# The reactive-flux formula and its plateau

## Definitions and statement

An atom of a bistable defect in a gate oxide hops between two sites, A and B. Its motion is classical, with mass $m$, Cartesian coordinate $q$ along the hop and velocity $v=\dot q$. A dividing surface $q=q^*$ in the barrier region defines the indicators $h_B=\theta(q-q^*)$ and $h_A=1-h_B$, where $\theta$ is the unit step. Angle brackets denote canonical averages at temperature $T$. We write $x_A=\langle h_A\rangle$, $x_B=\langle h_B\rangle$, $u^2=k_{\mathrm B}T/m$ and $h_B(t)=h_B(q(t))$. The reactive flux is

$$k(t)=\frac{\langle v(0)\,\delta(q(0)-q^*)\,h_B(t)\rangle}{x_A}. \tag{1}$$

As $t\to0^+$, a trajectory started on the surface lies in B if $v>0$. Hence $k(0^+)$ is the transition-state rate,

$$k_{\rm TST}=\frac{\langle v\,\theta(v)\,\delta(q-q^*)\rangle}{x_A}=\frac{u\,p(q^*)}{\sqrt{2\pi}\,x_A}, \tag{2}$$

where $p(q)$ is the equilibrium probability density of $q$. Since $0\le h_B\le1$, $k(t)\le k_{\rm TST}$ at later times.

Let $\tau_{\rm mol}$ be the time in which the atom equilibrates within a site, and $k_{AB}$, $k_{BA}$ the rate constants for A → B and B → A. For $\tau_{\rm mol}\ll\tau_{\rm rxn}$ and a sparsely populated barrier region, the Yamamoto–Chandler formula states that

$$k(t)\simeq k_{AB}\,e^{-t/\tau_{\rm rxn}}\quad(t\gg\tau_{\rm mol}),\qquad \tau_{\rm rxn}^{-1}=k_{AB}+k_{BA}. \tag{3}$$

Because $1-e^{-t/\tau_{\rm rxn}}\le t/\tau_{\rm rxn}$, the flux then has a **plateau**, $k(t)\simeq k_{AB}$, for $\tau_{\rm mol}\ll t\ll\tau_{\rm rxn}$. Each route below gives (3) with an amplitude $Z$ on the right, shows that $Z\simeq1$, and shows that the plateau is insensitive to $q^*$.

## Route 1: relaxation of a prepared ensemble

**Microscopic population.** Let the atom and the lattice follow Hamilton's equations, which leave the canonical density $\rho_{\rm eq}$ stationary. At $t=0$ prepare the ensemble $\rho_{\rm eq}h_A/x_A$, which is equilibrium restricted to A. The population of B is then

$$P_B(t)=\frac{\langle h_A(0)\,h_B(t)\rangle}{x_A}.$$

Stationarity allows both time arguments to be shifted together. Shifting by $-t$, differentiating and shifting back gives

$$x_A\dot P_B=\frac{d}{dt}\langle h_A(-t)\,h_B(0)\rangle=-\langle\dot h_A(0)\,h_B(t)\rangle .$$

By the chain rule $\dot h_A=-v\,\delta(q-q^*)$, so that

$$\dot P_B(t)=k(t). \tag{4}$$

**Macroscopic population.** Assume that after a time $t_0$, a few times $\tau_{\rm mol}$, the population obeys the rate law

$$\dot P_B=k_{AB}(1-P_B)-k_{BA}P_B, \tag{5}$$

and that its stationary value is $x_B$. This requires $k_{AB}x_A=k_{BA}x_B$, or $k_{AB}=x_B/\tau_{\rm rxn}$. The solution for $t\ge t_0$ is

$$P_B(t)=x_B\left(1-Ze^{-t/\tau_{\rm rxn}}\right),\qquad Z=\left[1-\frac{P_B(t_0)}{x_B}\right]e^{t_0/\tau_{\rm rxn}}. \tag{6}$$

Inserting (6) in (4) gives

$$k(t)=Z\,k_{AB}\,e^{-t/\tau_{\rm rxn}}.$$

**Amplitude.** From $P_B(0)=0$ and $\dot P_B\le k_{\rm TST}$ follows $0\le P_B(t_0)\le k_{\rm TST}t_0$. For $k_{\rm TST}t_0<x_B$, therefore,

$$1-\frac{k_{\rm TST}t_0}{x_B}\le Z\le e^{t_0/\tau_{\rm rxn}}.$$

Both bounds approach 1 when $k_{\rm TST}t_0\ll x_B$ and $t_0\ll\tau_{\rm rxn}$, which proves (3).

**Moving the surface.** Shift $q^*$ towards B across a strip with indicator $g$ and population $\varepsilon=\langle g\rangle$. The new indicators are $\tilde h_A=h_A+g$ and $\tilde h_B=h_B-g$, and

$$\langle\tilde h_A(0)\tilde h_B(t)\rangle-\langle h_A(0)h_B(t)\rangle=\langle g(0)\tilde h_B(t)\rangle-\langle h_A(0)g(t)\rangle .$$

Each term on the right lies between 0 and $\varepsilon$. The curve $x_Ax_B(1-Ze^{-t/\tau_{\rm rxn}})$ thus moves by at most $\varepsilon$ at any $t\ge t_0$. Its values at $t=\tau_{\rm rxn}$, $2\tau_{\rm rxn}$ and infinity fix its three parameters, so $\tau_{\rm rxn}$ and $k_{AB}=x_B/\tau_{\rm rxn}$ change by a relative amount of at most order $\varepsilon/(x_Ax_B)$.

## Route 2: eigenfunctions of the Kramers operator

**Dynamics.** Now represent the lattice by a potential of mean force $U(q)$, a friction rate $\gamma$ and Gaussian white noise $\xi$ of zero mean:

$$\dot v=-\frac{U'(q)}{m}-\gamma v+\xi,\qquad\langle\xi(t)\xi(t')\rangle=2\gamma u^2\delta(t-t'). \tag{7}$$

The mean of a function $f(q,v)$ at time $t$, over trajectories started at $(q,v)$, is $e^{Lt}f$, with the backward Kramers operator

$$L=v\,\partial_q-\frac{U'}{m}\,\partial_v+\gamma\left(u^2\partial_v^2-v\,\partial_v\right).$$

Define the bilinear product $(f_1,f_2)=\int f_1f_2\,\rho_{\rm eq}\,dq\,dv$, with normalised $\rho_{\rm eq}\propto e^{-(mv^2/2+U)/k_{\mathrm B}T}$. Integration by parts shows that the first two terms of $L$ together are antisymmetric in this product and that the friction term is symmetric. The velocity reversal $R:v\to-v$ changes the sign of the former and preserves the latter, so the adjoint is $L^\dagger=RLR$.

**Expansion.** Assume a discrete spectrum, $L\psi_n=-\lambda_n\psi_n$, whose eigenfunctions expand $e^{Lt}h_B$ for $t>0$. The equilibrium mode is $\psi_0=1$, with $\lambda_0=0$. The eigenfunctions of $L^\dagger$ are $R\psi_n$, and we normalise by $(R\psi_n,\psi_j)=\delta_{nj}$. Since $Rh_B=h_B$,

$$e^{Lt}h_B=\sum_{n\ge0}c_n\,e^{-\lambda_nt}\psi_n,\qquad c_n=(R\psi_n,h_B)=(\psi_n,h_B), \tag{8}$$

with $c_0=x_B$. As $h_B$ does not depend on $v$, $L^\dagger h_B=-v\,\delta(q-q^*)$. Definition (1) becomes

$$x_Ak(t)=-(L^\dagger h_B,e^{Lt}h_B)=-(h_B,Le^{Lt}h_B)=\sum_{n\ge1}\lambda_nc_n^2\,e^{-\lambda_nt}. \tag{9}$$

Assume a spectral gap: $\lambda_1$ is real and simple, and ${\rm Re}\,\lambda_n\ge1/\tau_{\rm mol}\gg\lambda_1$ for $n\ge2$. The condition $t\gg\tau_{\rm mol}$ means that the terms with $n\ge2$ have decayed far below the first, leaving

$$k(t)=Z\,x_B\lambda_1\,e^{-\lambda_1t},\qquad Z=\frac{c_1^2}{x_Ax_B}. \tag{10}$$

**Rate constants.** Averaging (8) over an initial distribution in which $\psi_1$ has non-zero mean gives $P_B-x_B\propto e^{-\lambda_1t}$ for $t\gg\tau_{\rm mol}$. Hence

$$\dot P_B=-\lambda_1(P_B-x_B)=\lambda_1x_B(1-P_B)-\lambda_1x_AP_B .$$

This is a first-order rate law with $k_{AB}=\lambda_1x_B$, $k_{BA}=\lambda_1x_A$ and $\tau_{\rm rxn}=1/\lambda_1$.

**Amplitude.** For $\tau_{\rm mol}\ll t\ll1/\lambda_1$ we have $e^{Lt}\psi_1\simeq\psi_1$: the value of $\psi_1$ at a phase point equals its mean over the end points of trajectories started there. Assume that these trajectories equilibrate in the well on their starting side, except for starting points of total equilibrium weight $w\ll x_Ax_B$. These exceptional points define the barrier region of phase space. Outside it $\psi_1$ is constant on each side, to leading order in $\lambda_1\tau_{\rm mol}$. Zero mean and unit norm fix the two constants up to a common sign:

$$\psi_1=\phi+\eta,\qquad\phi=\frac{h_B-x_B}{\sqrt{x_Ax_B}} .$$

Inside the barrier region $\psi_1$ is a weighted mean of these constants, so the remainder $\eta$ has $(\eta,\eta)$ of at most order $w/(x_Ax_B)$. With $R\phi=\phi$ and $(\phi,\phi)=1$, the normalisation of $\psi_1$ gives $2(\phi,\eta)+(R\eta,\eta)=0$. Also $c_1=\sqrt{x_Ax_B}\,[1+(\phi,\eta)]$, because $\psi_1$ has zero mean. Therefore

$$Z=\left[1-\tfrac12(R\eta,\eta)\right]^2 .$$

By the Cauchy–Schwarz inequality $|(R\eta,\eta)|\le(\eta,\eta)$. Thus $Z-1$ is at most of order $w/(x_Ax_B)$, and (10) becomes (3).

**Moving the surface.** The operator $L$ does not contain $q^*$, so neither does $\lambda_1$. A shift within the barrier region changes $x_B$ by at most $w$. The plateau $Zx_B\lambda_1$ therefore changes by a relative amount of at most order $w/(x_Ax_B)$.

## What each route assumes

Both routes assume classical motion, canonical equilibrium, two long-lived states and $\tau_{\rm mol}\ll\tau_{\rm rxn}$. Both allow trajectories to recross the surface. Their other premises differ:

| | Route 1 | Route 2 |
|---|---|---|
| Dynamics | Hamiltonian, with any coupling to the lattice | Langevin, with memoryless friction |
| Rate law | Assumed for $t\ge t_0$ | Derived from the eigenfunction expansion and the gap |
| $Z\simeq1$ | $k_{\rm TST}t_0\ll x_B$ and $t_0\ll\tau_{\rm rxn}$ | Equilibration in each well, with $w\ll x_Ax_B$ |
| Freedom in $q^*$ | Rate law for both surfaces, with $\varepsilon\ll x_Ax_B$ | Surface within the barrier region |

## The plateau of a model defect

Take (7) with two equivalent wells at $q=\pm d$ and a barrier of height $U_b$:

$$U=\begin{cases}U_b-\tfrac12m\omega^2q^2,&|q|\le d/2,\\[2pt] \tfrac12m\omega^2(|q|-d)^2,&|q|>d/2,\end{cases}\qquad\omega^2=\frac{4U_b}{md^2}.$$

For the transient, assume that a trajectory leaving the central parabola stays on its side, and continue that parabola to all $q$. This omits later hops, and with them the factor $e^{-t/\tau_{\rm rxn}}$. Equation (7) is then linear. For a start at $(q^*,v)$, $q(t)$ is Gaussian with mean $aq^*+bv$, where

$$b=\frac{e^{\mu t}-e^{-(\mu+\gamma)t}}{2\mu+\gamma},\qquad a=\dot b+\gamma b,\qquad\mu=\sqrt{\omega^2+\frac{\gamma^2}{4}}-\frac\gamma2 .$$

Since $\dot a=\omega^2b$, its variance is

$$\sigma^2=2\gamma u^2\int_0^tb(t')^2\,dt'=u^2\left(\frac{a^2-1}{\omega^2}-b^2\right).$$

The probability of lying in B is $\tfrac12\,{\rm erfc}\{[(1-a)q^*-bv]/(\sqrt2\,\sigma)\}$. Multiply it by $v$ and average over the Maxwell distribution; one integration by parts leaves a Gaussian integral. With $\ell=u/\omega$ and $p(q^*)=p(0)\,e^{q^{*2}/2\ell^2}$ the result is

$$k(t)=\frac{u\,p(0)}{\sqrt{2\pi}\,x_A}\;\frac{\omega b}{\sqrt{a^2-1}}\;\exp\left[\frac{q^{*2}}{\ell^2(a+1)}\right]. \tag{11}$$

For $\mu t\gg1$, $a$ grows without bound, the last factor tends to 1, and the middle factor tends to $\omega/(\mu+\gamma)=\mu/\omega$. The plateau is $k_{AB}=(\mu/\omega)\,k_{\rm TST}(q^*=0)$, and the dependence on $q^*$ is reduced to that of $x_A$.

Let $m$ = 16 amu and $T$ = 600 K, with the assumed model parameters $U_b$ = 0.6 eV, $d$ = 1 Å and $\gamma$ = 40 ps$^{-1}$. Then $\omega$ = 38.0 ps$^{-1}$, $\ell$ = 0.147 Å and $\mu/\omega$ = 0.604. Equation (2) gives $k_{\rm TST}$ = 5.52 × 10⁷ s$^{-1}$ at $q^*=0$, so the model has $k_{AB}$ = 3.34 × 10⁷ s$^{-1}$ and $\tau_{\rm rxn}=1/(2k_{AB})$ = 15.0 ns. Equation (11) gives these values of $k(t)/k_{AB}$:

| $q^*$ | $t\to0^+$ | 50 fs | 100 fs | 200 fs | 400 fs |
|---|---|---|---|---|---|
| 0 | 1.655 | 1.087 | 1.009 | 1.000 | 1.000 |
| $\ell$ | 2.729 | 1.469 | 1.139 | 1.014 | 1.000 |
| $2\ell$ | 12.232 | 3.624 | 1.635 | 1.056 | 1.001 |

The strip $0<q<2\ell$ has population $\varepsilon$ = 8.6 × 10⁻⁶. Moving the surface across it multiplies $k_{\rm TST}$ by 7.39, yet at 400 fs, where $t/\tau_{\rm rxn}$ = 2.7 × 10⁻⁵, all three surfaces give $k_{AB}$ to within one part in a thousand.

The fluxes through the three surfaces start from different transition-state rates, merge by 400 fs and share a plateau at $k_{AB}$ over several decades in time. The curves show $k(t)/k_{AB}$ on logarithmic axes for the same parameters, with (11) multiplied by the omitted factor $e^{-t/\tau_{\rm rxn}}$. This factor ends the plateau as $t$ approaches $\tau_{\rm rxn}$ = 15.0 ns.

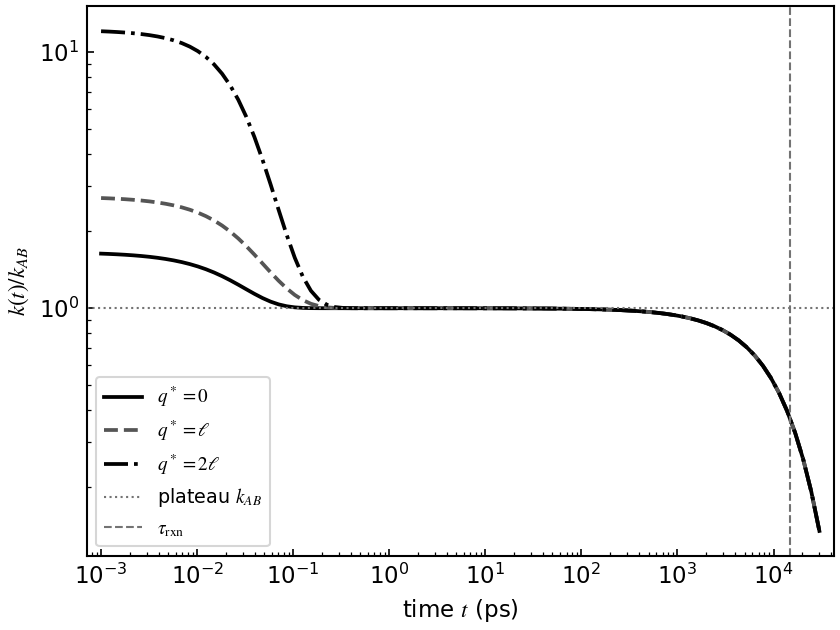

